# Choosing a film by its leakage

A ferroelectric tunnel junction can have a 1, 2 or 3 nm film. Polarization sets a rectangular barrier of 1.9 or 2.1 eV, with WKB tunnelling probabilities $P_{low}$ and $P_{high}$ for a free-mass electron. These heights are assumed the same for every thickness. Leakage $L$ adds equally to both states.

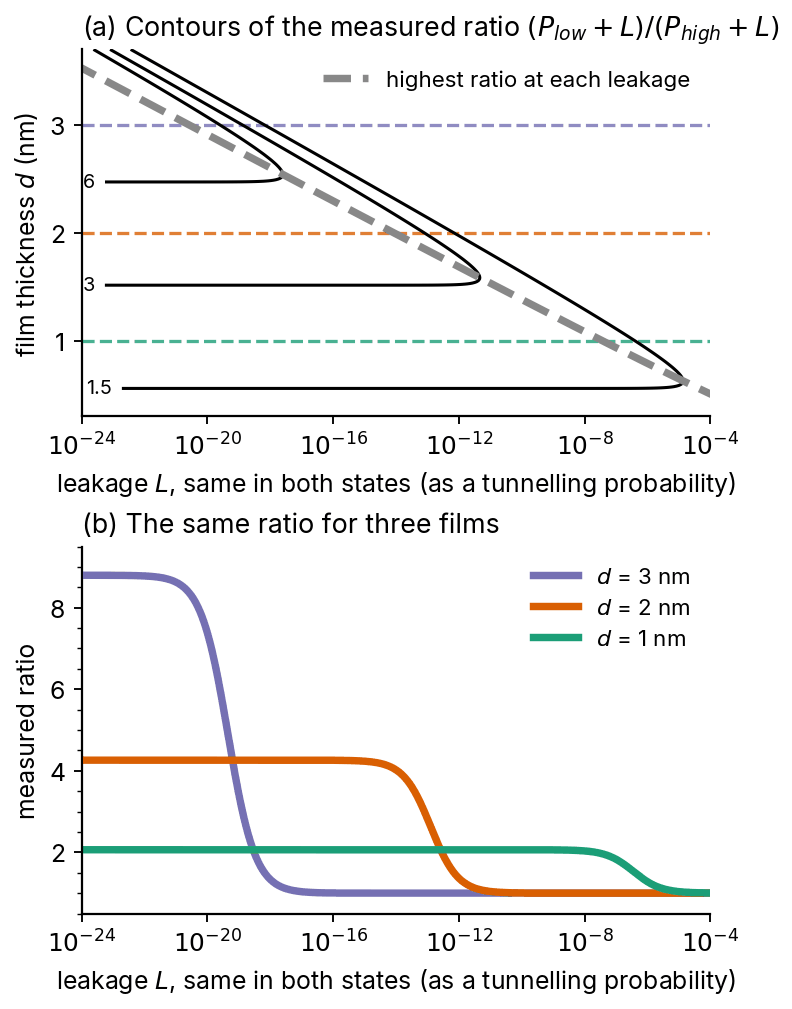

**Exercise**

1. Over which leakage range does each film give the highest measured ratio?
2. Use panel (b) alone to find the factor by which $P_{high}$ falls from 2 to 3 nm.

**Solution**

1. Follow the uppermost curve in (b). The 3 nm film leads up to $L\approx10^{-19.2}$, the 2 nm film from there to $10^{-12.6}$, and the 1 nm film beyond, with a lead that fades towards the right edge.

2. Let $R$ be a film's left-hand plateau and $M$ its ratio at leakage $L$. Dividing through by $P_{high}$,

$$M=\frac{R+\ell}{1+\ell},\qquad \ell=\frac{L}{P_{high}}=\frac{R-M}{M-1}.$$

Where the thicker film loses its lead, $M$ is the thinner film's plateau:

- 3 nm: $\ell\approx(8.8-4.3)/3.3\approx1.4$
- 2 nm: $\ell\approx(4.3-2.1)/1.1=2.0$

Hence

$$\frac{P_{high}(2)}{P_{high}(3)}\approx10^{6.6}\times\frac{1.4}{2.0}\approx3\times10^{6}.$$

The contrast curves thus reveal the attenuation per nanometre, without any current measurement on an absolute scale.